Ozone survival length in a hot-wall oxidation tube

1. What I want to show

I follow ozone carried by oxygen into the heated zone of a silicon oxidation tube. Square brackets denote number densities, z is the distance from the point where the gas is at zone temperature, and u is the gas speed. [M] is the total gas density, with every molecule counted as an equally effective collision partner. Three gas reactions are kept:

O3 + M → O2 + O + M, rate kf [M][O3]
O + O2 + M → O3 + M, rate kb [M][O][O2]
O + O3 → 2 O2, rate k2 [O][O3]

Each rate counts events per volume and time. The ratio K = kf/kb is a density; at equilibrium of the first two reactions it equals [O][O2]/[O3].

For isothermal plug flow, excess O2 and fast exchange between O, O2 and O3, the claim is

[O3](z) = [O3]0 / (1 + z/l), with l = u [O2] / (2 k2 K [O3]0).

At z = l half of the ozone is left, so l is a half-survival length. Two small numbers define the regime:

ε = k2 [O3]0 / (kb [M][O2]) ≪ 1
K/[O2] ≪ 1

The first says that a free atom is far more likely to rejoin O2 than to destroy an ozone molecule. The second says that free atoms hold a small share of the odd oxygen, which is the sum [O] + [O3].

2. Route one: a balance on odd oxygen

In steady plug flow with constant u, the two species balances are

u d[O3]/dz = −kf [M][O3] + kb [M][O][O2] − k2 [O][O3]
u d[O]/dz = +kf [M][O3] − kb [M][O][O2] − k2 [O][O3]

The exchange terms are large and nearly cancel, so I add the equations to remove them:

u d([O3] + [O])/dz = −2 k2 [O][O3].

The factor 2 appears because one O + O3 event removes two units of odd oxygen, the atom and the ozone molecule.

Now I need [O]. In the atom balance I compare the other terms with the recombination term kb [M][O][O2]. The destruction term is smaller by k2 [O3]/(kb [M][O2]), which is at most ε. Setting the two exchange terms equal gives

[O] = K [O3]/[O2].

The transport term must also be small. With the claimed profile, [O] is proportional to [O3], and the magnitude of its gradient is [O]/(l + z), at most [O]/l. Relative to recombination, the transport term is therefore at most

u / (l kb [M][O2]) = 2 ε K/[O2],

a product of two small numbers. The equilibrium ratio is consistent with the solution it produces.

I insert the ratio into the summed balance, with [O2] constant:

(1 + K/[O2]) u d[O3]/dz = −2 k2 K [O3]²/[O2].

For K ≪ [O2] the bracket is replaced by 1. Separating the variables,

−d[O3]/[O3]² = (2 k2 K / (u [O2])) dz,

and integrating from the inlet to z,

1/[O3] − 1/[O3]0 = 2 k2 K z / (u [O2]).

Multiplication by [O3]0 turns the right side into z/l, so [O3]0/[O3] = 1 + z/l. This is the claim.

3. Route two: counting destructive events in a moving parcel

Here I write no rate equation for a density and impose no equilibrium. I follow a parcel of volume V that moves with the gas, count its ozone molecules, and add up the mean waiting times between losses.

Let the parcel hold N ozone molecules and no free atom. Define

w = kf [M], the dissociation rate of one ozone molecule,
b = kb [M][O2], the rate at which a free atom recombines,
s = k2 (N − 1)/V, the rate at which that atom hits one of the N − 1 remaining ozone molecules.

After a dissociation the atom has two possible fates. Recombination restores N ozone molecules. A hit leaves N − 2, and the net change is 2 O3 → 3 O2.

Let A be the mean time to the next hit when no atom is free, and B the mean time when one is free. With one atom at a time,

A = 1/(N w) + B
B = 1/(b + s) + (b/(b + s)) A

Eliminating B gives

A = (b + s)/(N w s) + 1/s.

The last term is the time spent with a free atom. Its ratio to the first term is N w/(b + s), which also bounds the probability that a second molecule dissociates during the atom's life. I make this ratio vanish at fixed V by raising kb and k2 by the same growing factor at fixed kf. Then K falls, while k2 K and ε stay as they were. In this limit the destructive events form a thinned Poisson process, and the waiting time at N is exponentially distributed with mean

τ(N) = (b + s)/(N w s) = V [O2] / (k2 K N(N − 1)) + 1/(kf [M] N).

The parcel goes from N0 = [O3]0 V down to N1 = [O3] V in steps of two. The mean total time is the sum of τ(N) over N = N1 + 2, N1 + 4, …, N0.

For the first part I need the sum of 1/(N(N − 1)). Each term lies between two terms that telescope:

1/(N(N + 2)) < 1/(N(N − 1)) < 1/(N(N − 2)).

Since 1/(N(N − 2)) = ½ [1/(N − 2) − 1/N], the upper sum is ½ (1/N1 − 1/N0). In the same way the lower sum is ½ [1/(N1 + 2) − 1/(N0 + 2)]. After multiplication by V, both tend to the same value as V grows:

½ (1/[O3] − 1/[O3]0).

For the second part, the sum of 1/N in steps of two is a Riemann sum that tends to ½ ln(N0/N1). The mean time is therefore

t = ([O2]/(2 k2 K)) (1/[O3] − 1/[O3]0) + (1/(2 kf [M])) ln([O3]0/[O3]).

The spread about this mean must vanish if t is to describe the flow. The waiting times are independent, so their variances τ(N)² add. At fixed densities each τ(N) scales as 1/V, and the number of steps scales as V. The variance of the total thus falls as 1/V, and t becomes sharp for a large parcel.

The parcel has travelled z = u t. Dividing by l gives

z/l = ([O3]0/[O3] − 1) + ε ln([O3]0/[O3]).

This keeps finite exchange speed. Because ln y ≤ y − 1 for y ≥ 1, the distance needed to reach a chosen ozone density lies between l(y − 1) and (1 + ε) l(y − 1), where y = [O3]0/[O3]. For ε → 0 the bounds meet, and [O3] = [O3]0/(1 + z/l) follows.

4. Pressure at fixed composition and standard flow

A fixed standard flow means a fixed number Φ of molecules per second. For an ideal gas in a tube of cross-section S,

u = Φ kB T/(S P).

Let x be the ozone mole fraction of an O2/O3 feed. The ratio [O2]/[O3]0 = (1 − x)/x does not depend on pressure, and k2 and K depend on temperature alone under the premises used here. Hence

l = Φ kB T (1 − x) / (2 k2 K S x P),

and l varies as 1/P. The inverse dependence comes entirely from the gas speed. The two control numbers also vary as 1/P at fixed composition and temperature, so lowering the pressure lengthens l and at the same time moves the gas toward the edge of the regime.

5. What each route assumes

Both routes assume:
– a uniform temperature and pressure, and one gas speed across the tube;
– no axial diffusion;
– no loss of O or O3 on the walls or the wafers;
– no gas reactions beyond the three listed;
– coefficients kf, kb and k2 that depend on temperature alone;
– constant u, [O2] and [M].

The last item is the excess-O2 premise. Full conversion by 2 O3 → 3 O2 at fixed temperature and pressure raises [O2] by the factor 1/(1 − x) and u by the factor 1 + x/2. Both factors tend to 1 for small x.

Route one further assumes that the densities are smooth functions, that [O] follows the equilibrium ratio at every z, and that K ≪ [O2]. The inlet value [O3]0 is taken after the atoms have reached that ratio. This route needs ε ≪ 1 from the start, since the equilibrium ratio rests on it.

Route two further assumes independent random events in a well-mixed parcel. It takes the limit of short-lived atoms first and that of a large parcel second. It needs no equilibrium ratio: K enters through the competition between dissociation and recombination. The condition ε ≪ 1 is applied at the end, so the formula before that step also covers slow exchange.

6. A short zone at 350 °C

I test the regime on a model gas at 1 atm with u = 1 m/s and a heated length of 2 cm. The rate coefficients are assumed: k2 = 3 × 10⁻¹³ cm³/s, kf = 10⁻¹⁷ cm³/s and kb = 10⁻³⁴ cm⁶/s. They give K = 1.00 × 10¹⁷ cm⁻³. All results below belong to this model and use constant u, [O2] and [M].

Feed with 10 percent ozone:
l = 0.150 mm
ε = 28.3
K/[O2] = 0.0094

Here ε is far above 1, so exchange is not fast at the inlet and l is not the half-survival length. I use the formula of route two before the limit ε → 0. Half of the ozone is left after l(1 + ε ln 2) = 3.09 mm, and a share of 2.92 percent leaves the zone. The fast-exchange law would have given 0.744 percent, which is too low because it lets atoms form faster than dissociation supplies them. For this feed, full conversion would raise [O2] by 11 percent and u by 5.0 percent, changes that the constant-density premise leaves out.

Feed with 0.01 percent ozone:
l = 16.7 cm
ε = 0.0255
K/[O2] = 0.0085

Both control numbers are now small. The fast-exchange law leaves 89.3 percent of the ozone at the end of the zone, and the formula with finite ε leaves 89.5 percent. In this model the survival length l therefore describes the dilute feed, while the 10 percent feed requires the logarithmic term.

Up to what ozone fraction of the feed does l serve as the half-survival length? The plot compares l with the distance l(1 + ε ln 2) at which half of the ozone is left, for the same model gas at 350 °C, 1 atm and 1 m/s with the rate coefficients held fixed. The curves nearly coincide for the most dilute feeds and are clearly apart at ε = 1, which is reached at 0.39 percent ozone; beyond it l keeps falling, while the actual half-distance levels off toward 2.9 mm, the value set by the dissociation rate.

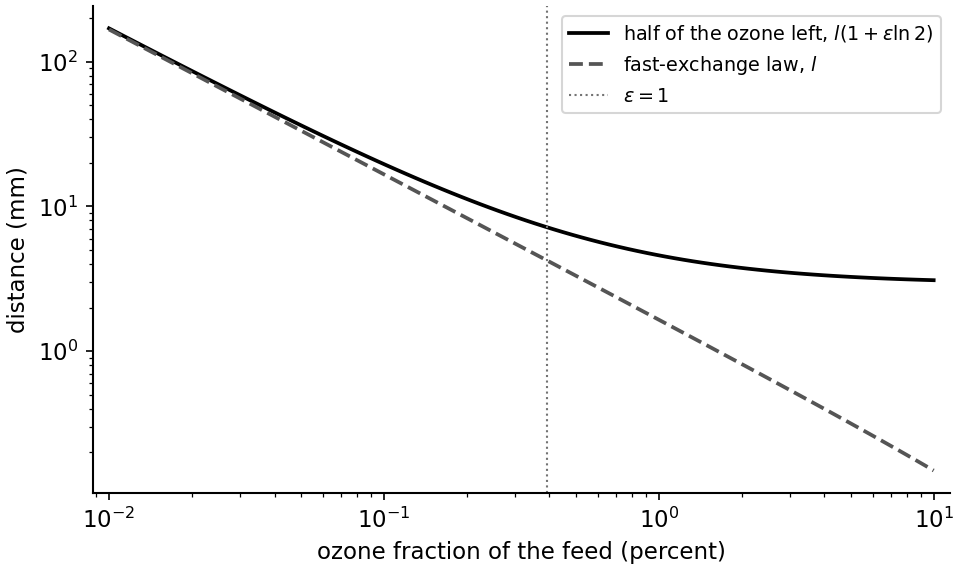

